\section*{Return-flow threshold from an axial temperature gradient}

\textbf{Student:} Gas is pumped through a horizontal channel, and its temperature changes along the flow. The pump fixes the direction of the net flow. How can any of the gas run backwards?

\textbf{Lecturer:} The net flow fixes the mean of the velocity over the height. It leaves the shape of the profile free, and buoyancy acts on the shape. Let the walls be at $y=\pm h/2$, with $y$ pointing up, and let $x$ point along the net flow. The mean velocity is $v>0$. The premises are these.
\begin{itemize}
\item The flow is steady, laminar and two-dimensional, and the gas does not slip at the walls or pass through them.
\item The flow is developed: the axial velocity $u$ does not depend on $x$.
\item The Boussinesq equations hold. Density is a constant $\rho_0$ except in the weight, where it is $\rho_0[1-\beta(T-T_0)]$. The viscosity $\mu$, the thermal diffusivity $\kappa$ and the expansion coefficient $\beta$ are constants, and viscous heating is left out.
\item The temperature has a constant axial gradient $A$:
\begin{equation}
T=T_0+Ax+\theta(y). \label{eq:T}
\end{equation}
\end{itemize}
We write $\nu=\mu/\rho_0$ for the kinematic viscosity and $g>0$ for the magnitude of gravity.

\textbf{Student:} You have said nothing about the vertical velocity $w$. Rising warm gas should have one.

\textbf{Lecturer:} Continuity settles it. From
\begin{equation}
\frac{\partial u}{\partial x}+\frac{\partial w}{\partial y}=0
\end{equation}
and $\partial u/\partial x=0$ it follows that $w$ does not vary with $y$. It vanishes at the walls, so it vanishes throughout the developed section. The inertial terms $u\,\partial u/\partial x+w\,\partial u/\partial y$ then vanish as well. What remains of the two momentum equations is
\begin{align}
0&=-\frac{\partial p}{\partial x}+\mu u'', \label{eq:px}\\
0&=-\frac{\partial p}{\partial y}-\rho_0 g\,[1-\beta(T-T_0)], \label{eq:py}
\end{align}
where a prime denotes a derivative with respect to $y$.

\textbf{Student:} Gravity is absent from \eqref{eq:px}. It cannot drive anything along $x$.

\textbf{Lecturer:} It acts through the pressure. Differentiate \eqref{eq:px} with respect to $y$ and \eqref{eq:py} with respect to $x$. The mixed derivatives of $p$ are equal, so
\begin{equation}
\mu u'''=\frac{\partial}{\partial x}\frac{\partial p}{\partial y}
=\rho_0 g\beta\frac{\partial T}{\partial x}=\rho_0 g\beta A .
\end{equation}
Division by $\mu$ gives
\begin{equation}
u'''=G,\qquad G=\frac{g\beta A}{\nu}. \label{eq:third}
\end{equation}
For $A>0$ the gas downstream is lighter, and its pressure falls less with height than the pressure upstream does. The axial pressure gradient therefore increases with height, and the gas near the top is pushed forward less than the gas near the bottom.

\textbf{Student:} You dropped $\theta(y)$ on the way. In a reactor the lower wall may be much hotter than the upper one, and that is a buoyancy effect too.

\textbf{Lecturer:} The function $\theta$ does not depend on $x$, so $\partial T/\partial x=A$ whatever $\theta$ is. Its weight is balanced by a part of the pressure that depends on $y$ alone, and such a part drops out of $\partial p/\partial x$. Within the developed parallel flow, a constant temperature difference between the walls leaves $u$ unchanged.

\textbf{Student:} Does the energy equation even permit the form \eqref{eq:T}? You may have assumed a temperature field that cannot exist.

\textbf{Lecturer:} Insert it into $u\,\partial T/\partial x+w\,\partial T/\partial y=\kappa(\partial^2T/\partial x^2+\partial^2T/\partial y^2)$. With $w=0$ and $\partial^2T/\partial x^2=0$ this becomes
\begin{equation}
\kappa\theta''=Au(y). \label{eq:energy}
\end{equation}
Once $u$ is known, two integrations give $\theta$, and the two constants are fixed by the values of $\theta$ at the walls. The form is therefore consistent when each wall temperature rises linearly with the same gradient $A$.

\textbf{Student:} Then solve for $u$. A third-order equation needs three conditions, and I count two walls.

\textbf{Lecturer:} The third condition is the prescribed mean velocity. Integrating \eqref{eq:third} three times gives
\begin{equation}
u=\frac{G}{6}y^3+\frac{a}{2}y^2+by+c .
\end{equation}
The difference of the conditions $u(h/2)=0$ and $u(-h/2)=0$ contains the odd terms, and their sum contains the even terms:
\begin{equation}
\frac{Gh^3}{24}+bh=0,\qquad \frac{ah^2}{4}+2c=0 .
\end{equation}
Hence $b=-Gh^2/24$ and $c=-ah^2/8$. In the mean over the height the odd terms vanish, and the mean of $y^2$ is $h^2/12$. The third condition is therefore
\begin{equation}
v=\frac{ah^2}{24}+c=\frac{ah^2}{24}-\frac{ah^2}{8}=-\frac{ah^2}{12},
\end{equation}
which gives $a=-12v/h^2$ and $c=3v/2$. The profile is
\begin{equation}
u=6v\left(\frac14-\frac{y^2}{h^2}\right)+\frac{G}{6}\left(y^3-\frac{h^2y}{4}\right). \label{eq:u}
\end{equation}

\textbf{Student:} So the first term is the pumped flow and the second is a closed circulation laid on top of it?

\textbf{Lecturer:} Yes. The second term is odd in $y$, so it carries no net flow. For $G>0$ it is negative in the upper half and positive in the lower half.

\textbf{Student:} Then the upper half has a negative contribution for any $G>0$, however small. Why is there a threshold at all? Near the wall the pumped flow goes to zero, so the circulation should win there.

\textbf{Lecturer:} Both terms go to zero at the wall, and both do so linearly. Their slopes decide. Differentiating \eqref{eq:u} at the upper wall gives
\begin{equation}
u'(h/2)=-\frac{6v}{h}+\frac{Gh^2}{12}. \label{eq:shear}
\end{equation}
Just below that wall, at distance $s$, the velocity is $-s\,u'(h/2)$ to first order in $s$. It is negative when $u'(h/2)>0$, that is, when $Gh^3/v>72$.

\textbf{Student:} That covers the gas next to the wall. The flow might reverse somewhere in the interior first, at a smaller gradient.

\textbf{Lecturer:} Factor the profile to test that. Both terms of \eqref{eq:u} contain $h^2/4-y^2$. With
\begin{equation}
\eta=\frac{2y}{h},\qquad \Pi=\frac{g\beta|A|h^3}{\nu v},\qquad \Lambda=\frac{\Pi}{72},
\end{equation}
the profile for $A>0$ becomes
\begin{equation}
\frac{u}{v}=\frac32\,(1-\eta^2)(1-\Lambda\eta). \label{eq:factored}
\end{equation}
Between the walls $1-\eta^2$ is positive, so the sign of $u$ is the sign of $1-\Lambda\eta$. If $\Lambda\le1$, this factor is positive for every $\eta<1$, and no gas between the walls runs backwards. If $\Lambda>1$, it is negative for $1/\Lambda<\eta<1$. Reversal therefore starts at the wall, and the condition is both necessary and sufficient:
\begin{equation}
\boxed{\;\frac{g\beta|A|h^3}{\nu v}>72\;} \label{eq:result}
\end{equation}

Where does the gas first turn back as $\Lambda$ grows? The plot shows the profile \eqref{eq:factored} between the lower wall at $\eta=-1$ and the upper wall at $\eta=1$, with the mean velocity $v$ held fixed; $\Lambda=0$ is the flow without an axial gradient. At $\Lambda=1$ the curve reaches the upper wall with zero slope, and at $\Lambda=2$ and $\Lambda=3$ it lies below zero in a layer next to that wall, which is thicker for the larger $\Lambda$.

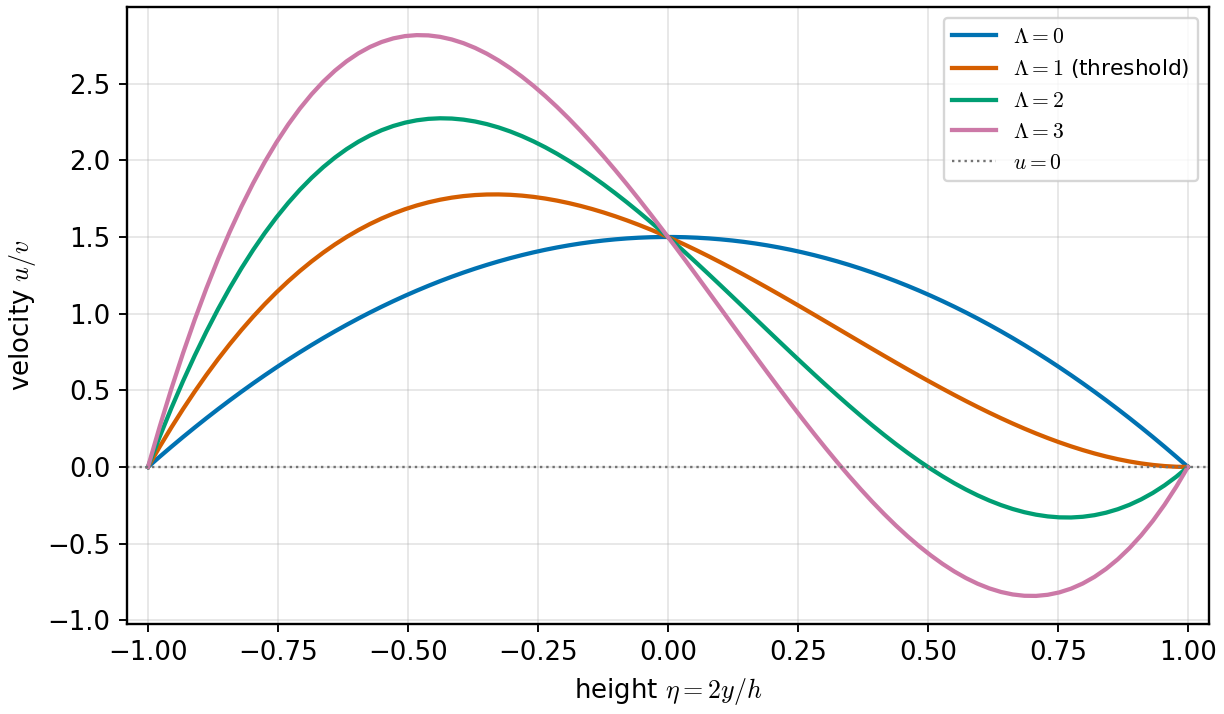

\textbf{Student:} You took $A>0$ and then wrote $|A|$. What if the gas cools along the flow?

\textbf{Lecturer:} Changing the sign of $A$ changes the sign of $G$. In \eqref{eq:u} this has the same effect as replacing $y$ by $-y$. The profile is mirrored about the midplane, and the threshold keeps its value. For $\beta>0$, gas that warms along the flow returns along the upper wall, and gas that cools along the flow returns along the lower wall.

\textbf{Student:} I once worked this out with the peak velocity of the unheated flow and got 48. One of us is wrong.

\textbf{Lecturer:} The two numbers belong to different conventions. At $G=0$ the profile peaks at $3v/2$ on the midplane. Putting that velocity in the denominator in place of $v$ divides the left side of \eqref{eq:result} by $3/2$, and $72/(3/2)=48$. If instead the half-height $h/2$ replaces $h$ and the mean velocity is kept, the left side is divided by 8 and the threshold reads 9. All three statements describe the same flow.

\textbf{Student:} Suppose I exceed the threshold slightly. Does a large part of the gas turn round at once?

\textbf{Lecturer:} Compute it. The return layer reaches from $\eta=1/\Lambda$ to the wall, so its thickness is
\begin{equation}
\delta=\frac h2\left(1-\frac1\Lambda\right). \label{eq:delta}
\end{equation}
Let $\varphi$ be the backward volume flow divided by the net volume flow, both per unit width. Since $dy=(h/2)\,d\eta$,
\begin{align}
\varphi&=\frac34\int_{1/\Lambda}^{1}(1-\eta^2)(\Lambda\eta-1)\,d\eta\notag\\
&=\frac34\left[\frac{\Lambda\eta^2}{2}-\eta-\frac{\Lambda\eta^4}{4}+\frac{\eta^3}{3}\right]_{1/\Lambda}^{1}\notag\\
&=\frac34\left(\frac{\Lambda}{4}-\frac23+\frac{1}{2\Lambda}-\frac{1}{12\Lambda^3}\right)
=\frac{(\Lambda-1)^3(3\Lambda+1)}{16\Lambda^3}. \label{eq:phi}
\end{align}
Close to the threshold this tends to $(\Lambda-1)^3/4$, while the thickness tends to $(\Lambda-1)h/2$. The layer grows linearly from zero and the backward flow grows as the cube, so the turn is gradual.

\textbf{Student:} Now put in numbers, for nitrogen entering a cell at atmospheric pressure. And I want to see that the density changes are small, because you built the equations on that.

\textbf{Lecturer:} Take a cell of height $h=2$~cm, a mean velocity $v=1$~cm/s, a reference temperature $T_0=400$~K and a pressure of 101325~Pa. The gas warms along the flow at $A=2$~K/cm, and gravity is $g=9.81$~m/s$^2$. We consider a section of length $L=5$~cm in which the flow is developed, with $x=0$ at its middle and both walls at $T_0+Ax$. Two parameters of this model gas are assumed: a viscosity of 2.2 × 10⁻⁵~Pa\,s and a ratio $\nu/\kappa=0.7$.

For an ideal gas of molecular mass $m$ the density is $\rho=mp/(k_BT)$. At constant pressure this gives
\begin{equation}
\beta=-\frac1\rho\left(\frac{\partial\rho}{\partial T}\right)_p=\frac1T ,
\end{equation}
taken at $T_0$. With $m=28.01$~amu the density is $\rho_0=0.853$~kg/m$^3$, and the kinematic viscosity is $\nu=0.258$~cm$^2$/s. The control number is then
\begin{equation}
\Pi=\frac{gAh^3}{T_0\,\nu v}=152,\qquad \Lambda=\frac{\Pi}{72}=2.11.
\end{equation}
This exceeds the threshold, so the model gas runs back along the upper wall.

\textbf{Student:} And the density check?

\textbf{Lecturer:} We need a bound on $\theta$, which is zero at both walls here. In the variable $\eta$, \eqref{eq:energy} reads $d^2\theta/d\eta^2=h^2Au/(4\kappa)$. From \eqref{eq:factored}, $|u|\le\frac32v(1+\Lambda)$, so
\begin{equation}
\left|\frac{d^2\theta}{d\eta^2}\right|\le S,\qquad S=\frac{3Avh^2}{8\kappa}(1+\Lambda).
\end{equation}
The functions $\frac12S(1-\eta^2)\pm\theta$ have second derivatives $-S\pm d^2\theta/d\eta^2\le0$ and vanish at both walls. They are concave, hence nowhere negative between the walls, and $|\theta|\le S/2$. Along the section $|Ax|\le AL/2$. Together,
\begin{equation}
\frac{|T-T_0|}{T_0}\le\frac{AL/2+S/2}{T_0}=4.4\,\% .
\end{equation}
In the Boussinesq density law with $\beta=1/T_0$, this is also the bound on the relative density change.

\textbf{Student:} How thick is the return layer, and how fast must I pump to remove it?

\textbf{Lecturer:} Equation \eqref{eq:delta} gives $\delta=0.527$~cm, and \eqref{eq:phi} gives a backward flow of 6.72\,\% of the net flow. Setting $\Pi=72$ and solving for the velocity gives
\begin{equation}
v_c=\frac{gAh^3}{72\,T_0\,\nu}=2.11\ \text{cm/s}.
\end{equation}
With the other parameters held fixed, a mean velocity of $v_c$ or more leaves no return flow in the developed section of this model.